Dear colleague,

Consider a model electrode that emits electrons into a dielectric through a triangular barrier. When the temperature is intermediate and the field high, in the sense of condition (13), most of the emitted electrons are thermally lifted part of the way up the barrier and tunnel through what remains. This letter derives the depth below the barrier top at which this happens, the current density that follows, and two ways to read the barrier parameters from your curves.

## 1. Premises and conventions

The electrode fills $x<0$ and the dielectric fills $x>0$. The elementary charge $q$ is positive, $F>0$ is the magnitude of the field in the dielectric, and $k$ is Boltzmann's constant. Energies are counted from the Fermi level of the electrode. The premises are these.

1. **Barrier.** The conduction-band edge in the dielectric is $\phi-qFx$: a triangular barrier of height $\phi$ in a uniform field, without an image term and without trapped charge.
2. **Band.** The dielectric has a parabolic, isotropic conduction band of mass $m$, and the same $m$ governs the decay of the wave below the band edge.
3. **Interface.** The total energy $E$ and the wave vector $\mathbf k$ parallel to the interface are conserved. For every $E$ and $\mathbf k$ that contributes, the electrode offers one incident state per spin, filled with the Fermi–Dirac probability at temperature $T$.
4. **Transmission.** Below the barrier top the transmission probability is the WKB exponential with prefactor one. Above the top it is one.
5. **Collection.** Electrons that have crossed the barrier do not return.

$J$ denotes the magnitude of the emitted current density.

## 2. From occupied states to a one-dimensional integral

For one spin and one $\mathbf k$, the current carried by the states in an energy interval $dE$ is $(q/h)\,dE$ times occupation times transmission, because the group velocity cancels the one-dimensional density of states. With $h=2\pi\hbar$, the sum over both spins and all $\mathbf k$ is

$$J=\frac{q}{2\pi\hbar}\;2\int\!\frac{d^2k}{(2\pi)^2}\int dE\;\frac{D}{1+e^{E/kT}} .$$

In the dielectric, the parallel motion takes up the energy $\hbar^2k_\parallel^2/2m$, where $k_\parallel=|\mathbf k|$. What remains for the motion along $x$ is

$$W=E-\frac{\hbar^2k_\parallel^2}{2m},$$

and $D$ depends on $W$ alone. At fixed $\mathbf k$ we have $dE=dW$, so the sum over $\mathbf k$ can be done first. Put $\varepsilon=\hbar^2k_\parallel^2/2m$, so that $d^2k\to 2\pi k_\parallel dk_\parallel=2\pi m\,d\varepsilon/\hbar^2$:

$$2\int\!\frac{d^2k}{(2\pi)^2}\,\frac{1}{1+e^{(W+\varepsilon)/kT}}
=\frac{m}{\pi\hbar^2}\int_0^\infty\!\frac{d\varepsilon}{1+e^{(W+\varepsilon)/kT}}
=\frac{mkT}{\pi\hbar^2}\ln\!\left(1+e^{-W/kT}\right).$$

Define the Richardson constant with the mass of the dielectric,

$$A^*=\frac{qmk^2}{2\pi^2\hbar^3}.$$

The current density becomes

$$J=\frac{A^*T}{k}\int dW\;\ln\!\left(1+e^{-W/kT}\right)D(W). \tag{1}$$

The mass in $A^*$ is that of the dielectric because $D$ depends on $W$, and $W$ was formed with that mass.

When $W\gg kT$, the logarithm reduces to $e^{-W/kT}$. This is the Boltzmann supply:

$$J\simeq\frac{A^*T}{k}\int dW\;e^{-W/kT}D(W). \tag{2}$$

Section 6 derives when this replacement is allowed under the integral.

## 3. Transmission through the triangle

Let $u=\phi-W$ be the depth below the barrier top. For $u>0$ the electron enters the forbidden region at $x=0$ and leaves it at $x=u/(qF)$. Between these points the decay constant is $\kappa(x)=\sqrt{2m(u-qFx)}/\hbar$. The WKB exponent is

$$2\int_0^{u/(qF)}\kappa\,dx
=\frac{2\sqrt{2m}}{\hbar}\cdot\frac{2}{3}\,\frac{u^{3/2}}{qF}
=\frac{4\sqrt{2m}}{3q\hbar F}\,u^{3/2},$$

and therefore

$$D=\exp\!\left(-\frac{4\sqrt{2m}}{3q\hbar F}\,u^{3/2}\right),\qquad u>0. \tag{3}$$

## 4. Where the integrand peaks

Since $W=\phi-u$, the supply is $e^{-\phi/kT}e^{u/kT}$. The part of (2) below the barrier top is then

$$J=\frac{A^*T}{k}\,e^{-\phi/kT}\int_0 du\;e^{g(u)},\qquad
g(u)=\frac{u}{kT}-\frac{4\sqrt{2m}}{3q\hbar F}\,u^{3/2}. \tag{4}$$

The first term of $g$ says that deeper levels hold more electrons. The second says that deeper levels face a thicker and higher barrier. They balance where

$$g'(u)=\frac1{kT}-\frac{2\sqrt{2m}}{q\hbar F}\,u^{1/2}=0 .$$

Solve for $u^{1/2}=q\hbar F/(2\sqrt{2m}\,kT)$ and square it. The depth of the peak is

$$\boxed{E^*=\frac{(q\hbar F)^2}{8m(kT)^2}} \tag{5}$$

It grows as the square of the field and falls as the inverse square of the temperature. The barrier height does not enter, because $\phi$ shifts the supply by a constant factor and leaves the balance below the top unchanged.

Equation (5) also lets us write the coefficient in $g$ more simply. From $g'(E^*)=0$,

$$\frac{4\sqrt{2m}}{3q\hbar F}=\frac{2}{3\,kT\sqrt{E^*}} .$$

The value of $g$ at the peak is therefore

$$g(E^*)=\frac{E^*}{kT}-\frac23\,\frac{E^*}{kT}=\frac{E^*}{3kT}=\frac{(q\hbar F)^2}{24m(kT)^3}. \tag{6}$$

Two thirds of the thermal gain is paid back as tunnelling attenuation, and one third survives as enhancement of the current. The second derivative is

$$g''(u)=-\frac{1}{2kT\sqrt{E^*}}\,u^{-1/2},\qquad g''(E^*)=-\frac{1}{2kTE^*}. \tag{7}$$

It is real and negative. Along the real axis the integrand thus has a maximum at $E^*$, while in the imaginary direction its magnitude has a minimum there. This is a saddle point, and the real axis is the path of steepest descent through it.

## 5. The integral over the saddle

Near the saddle,

$$g(u)\simeq\frac{E^*}{3kT}-\frac{(u-E^*)^2}{4kTE^*}.$$

This is a Gaussian of standard deviation $\sqrt{2kTE^*}$. Its integral over the whole line is

$$\int_{-\infty}^{\infty}du\;e^{-(u-E^*)^2/(4kTE^*)}=\sqrt{4\pi kTE^*}.$$

Insert this in (4). The prefactor is $(A^*T/k)\sqrt{4\pi kTE^*}=A^*T^2\sqrt{4\pi E^*/kT}$, and so

$$\boxed{J\simeq A^*T^2\sqrt{\frac{4\pi E^*}{kT}}\;\exp\!\left[-\frac{\phi}{kT}+\frac{(q\hbar F)^2}{24m(kT)^3}\right]} \tag{8}$$

## 6. Why the Gaussian suffices, and under which conditions

Three replacements were made: a Gaussian for the integrand, the Boltzmann factor for the full supply, and the omission of electrons above the top. All three can be controlled with one change of variable. Let

$$\lambda=\frac{E^*}{kT},\qquad u=E^*(1+t)^2,\qquad t\ge-1 .$$

The barrier top is at $t=-1$ and the saddle at $t=0$. The exponent becomes a cubic polynomial, with no further terms:

$$g=\lambda\left[(1+t)^2-\tfrac23(1+t)^3\right]=\frac{\lambda}{3}-\lambda\left(t^2+\tfrac23t^3\right). \tag{9}$$

With $du=2E^*(1+t)\,dt$, the Boltzmann integral extended to all depths is

$$\int_0^\infty du\,e^{g}=E^*e^{\lambda/3}\int_{-1}^{\infty}2(1+t)\,e^{-\lambda(t^2+2t^3/3)}\,dt. \tag{10}$$

**The Gaussian.** Set $t=\tau/\sqrt\lambda$. The integrand on the right of (10), including $dt$, becomes

$$\frac{2}{\sqrt\lambda}\left(1+\frac{\tau}{\sqrt\lambda}\right)\exp\!\left(-\tau^2-\frac{2\tau^3}{3\sqrt\lambda}\right)d\tau .$$

Since $t\ge-1$, we have $t^2+\frac23t^3=t^2(1+\frac23t)\ge\frac13t^2$. For $\lambda\ge1$ the magnitude is therefore at most $(2/\sqrt\lambda)(1+|\tau|)e^{-\tau^2/3}$. Apart from the common factor $2/\sqrt\lambda$, this bound is integrable and independent of $\lambda$. By dominated convergence, the integral approaches $(2/\sqrt\lambda)\int e^{-\tau^2}d\tau=2\sqrt{\pi/\lambda}$ in relative terms as $\lambda\to\infty$. Multiplication by $E^*e^{\lambda/3}$ reproduces $\sqrt{4\pi kTE^*}\,e^{\lambda/3}$.

The first correction follows when the cubic term is expanded. To first order in $1/\lambda$, the terms even in $t$ are

$$1-\tfrac23\lambda t^4+\tfrac29\lambda^2t^6 .$$

The second comes from the product of the factor $t$ in $1+t$ with the cubic term, and the third from the square of the cubic term. The averages over the weight $e^{-\lambda t^2}$ are $\langle t^4\rangle=3/(4\lambda^2)$ and $\langle t^6\rangle=15/(8\lambda^3)$, so

$$1-\frac{1}{2\lambda}+\frac{5}{12\lambda}=1-\frac{1}{12\lambda}=1-\frac{kT}{12E^*}. \tag{11}$$

The expansion parameter is $kT/E^*$. The first condition is thus $kT\ll E^*$.

**Electrons above the top.** There $D=1$, and with the Boltzmann supply they add

$$\frac{A^*T}{k}\int_\phi^\infty dW\,e^{-W/kT}=A^*T^2e^{-\phi/kT}.$$

Relative to (8) this is $e^{-\lambda/3}/\sqrt{4\pi\lambda}$, which vanishes under the same condition. The inverse of this ratio is the factor by which field-assisted emission exceeds emission over the bare top.

**The Boltzmann supply.** With $z=e^{-W/kT}$, the inequalities $z-z^2/2\le\ln(1+z)\le z$ hold. Choose a depth $u_c$ between $E^*$ and $\phi$.

- At depths smaller than $u_c$, the replacement has a relative error of at most $\frac12e^{-(\phi-u_c)/kT}$.
- At depths larger than $u_c$, the true integrand is no larger than the Boltzmann integrand. It is enough to bound the latter. Let $t_c=\sqrt{u_c/E^*}-1$. The derivative of $t^2+\frac23t^3$ is $2t(1+t)$, so for $t\ge t_c$ the factor $2(1+t)$ is at most this derivative divided by $t_c$. Hence

$$\int_{t_c}^{\infty}2(1+t)\,e^{-\lambda(t^2+2t^3/3)}dt\;\le\;\frac{1}{\lambda t_c}\,e^{-\lambda(t_c^2+2t_c^3/3)}. \tag{12}$$

Now take $u_c=\phi/2$ and let $E^*\ll\phi$. The first error is at most $\frac12e^{-\phi/2kT}$. In the second, $\lambda t_c^2=(\sqrt{\phi/2}-\sqrt{E^*})^2/kT$ is large. Both errors vanish, and with them the contribution of electrons at and below the Fermi level.

Under the premises of Section 1, equation (8) therefore holds for

$$kT\ll E^*\ll\phi. \tag{13}$$

The first inequality also makes the barrier opaque at the peak, since the tunnelling exponent there is $\frac23E^*/kT$.

## 7. What to plot

Take $\phi$ and $m$ to be independent of field and temperature. Two logarithmic derivatives of (8) then separate them.

**Field sweep at fixed temperature.** Since $\sqrt{E^*}\propto F$, the prefactor is proportional to $F$. A plot of $\ln(J/F)$ against $F^2$, with $J$ and $F$ in fixed units, is a straight line of slope

$$S=\frac{(q\hbar)^2}{24m(kT)^3}. \tag{14}$$

The slope gives $m$ without knowledge of $\phi$ or of the emitting area.

**Temperature sweep at fixed field.** Let $\beta=1/kT$. The factor $T^2$ contributes $\beta^{-2}$ and the square root contributes $\beta^{3/2}$, so

$$J\propto\beta^{-1/2}\exp\!\left[-\phi\beta+\frac{(q\hbar F)^2\beta^3}{24m}\right].$$

The slope of an Arrhenius plot of $\ln J$ is the apparent activation energy

$$E_A=-\frac{d\ln J}{d\beta}=\phi-E^*+\tfrac12kT. \tag{15}$$

The activation energy thus measures the height to which the typical electron is lifted, apart from the term $\frac12kT$, and not the barrier height. The two sweeps combine: by (6), $E^*=3kT\,S F^2$, and the barrier follows as

$$\phi=E_A+3kT\,SF^2-\tfrac12kT .$$

## 8. Numbers for a model of your contact

Take a Ru/SrTiO$_3$ contact at $F=$ 1.5 × 10⁶ V/cm and $T=$ 300 K. I describe it by a model with an assumed barrier height $\phi=$ 1.2 eV and an assumed mass $m=$ 1.0 $m_e$, where $m_e$ is the free-electron mass. The results below belong to this model.

The thermal energy is $kT=$ 25.9 meV. Equation (5) gives

$$E^*=\text{0.321 eV},\qquad \frac{E^*}{kT}=\text{12.4},\qquad \frac{E^*}{\phi}=\text{0.267} .$$

The peak depth is more than ten times $kT$ and less than a third of $\phi$.

| Quantity | Expression | Value |
|---|---|---|
| Energy of the peak above the Fermi level | $\phi-E^*$ | 0.879 eV |
| Standard deviation of the emitted energies | $\sqrt{2kTE^*}$ | 0.129 eV |
| Tunnelling distance at the peak | $E^*/(qF)$ | 2.14 nm |
| Tunnelling distance from the Fermi level | $\phi/(qF)$ | 8.00 nm |
| Tunnelling exponent at the peak | $\frac23E^*/kT$ | 8.27 |
| Gain over emission above the bare top | $\sqrt{4\pi\lambda}\,e^{\lambda/3}$ | 780 |
| Richardson constant | $A^*$ | 120 A cm$^{-2}$ K$^{-2}$ |
| Slope of $\ln(J/F)$ against $F^2$ | $S$ | 184 nm$^2$ V$^{-2}$ |
| Apparent activation energy | $\phi-E^*+\frac12kT$ | 0.892 eV |

A film thicker than the tunnelling distance from the Fermi level contains the exit point of every electron with $W>0$, so that the triangular form applies to all of them.

Equation (8) gives the current density

$$J=\text{5.85 × 10⁻¹¹ A cm}^{-2}.$$

As a check, I integrated (1) numerically with the full logarithmic supply, the transmission (3) below the top, and $D=1$ above it. The result is 5.80 × 10⁻¹¹ A cm$^{-2}$. It lies below the saddle-point value by 0.79 percent, while the first correction in (11) accounts for 0.67 percent.

Over what range of fields does the saddle-point formula follow the full current? The plot compares (8) with the numerical integral of (1) as the field varies, at $T=$ 300 K, $\phi=$ 1.2 eV and $m=$ 1.0 $m_e$; the vertical lines mark the fields at which $E^*$ equals $kT$ and $\phi$. Between these lines the two curves stay close together, while beyond $E^*=\phi$ equation (8) increasingly overestimates the current, and toward low fields the full current comes down close to the emission over the bare top.

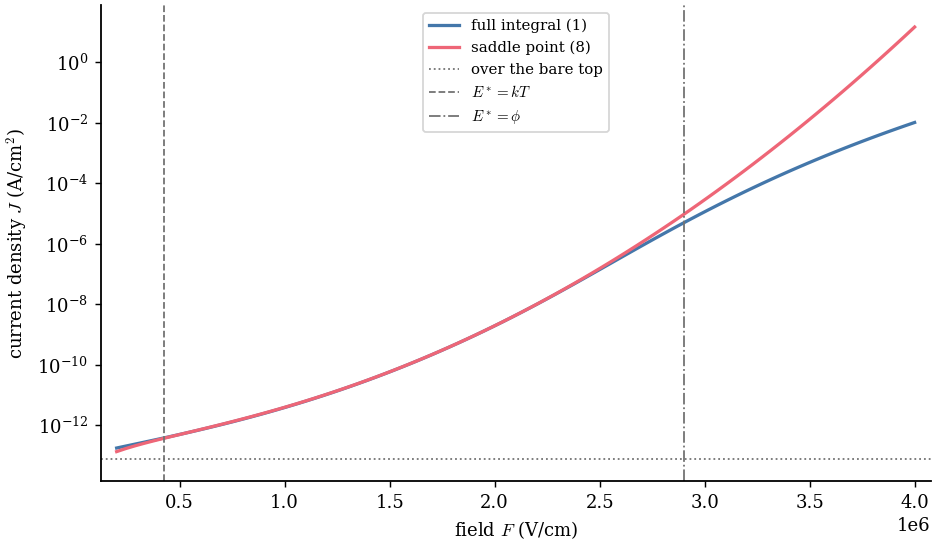

For this model contact, then, an Arrhenius plot taken at the stated field and temperature returns 0.892 eV for a barrier of 1.2 eV. The difference is the depth $E^*$ at which the electrons tunnel, less $\frac12kT$.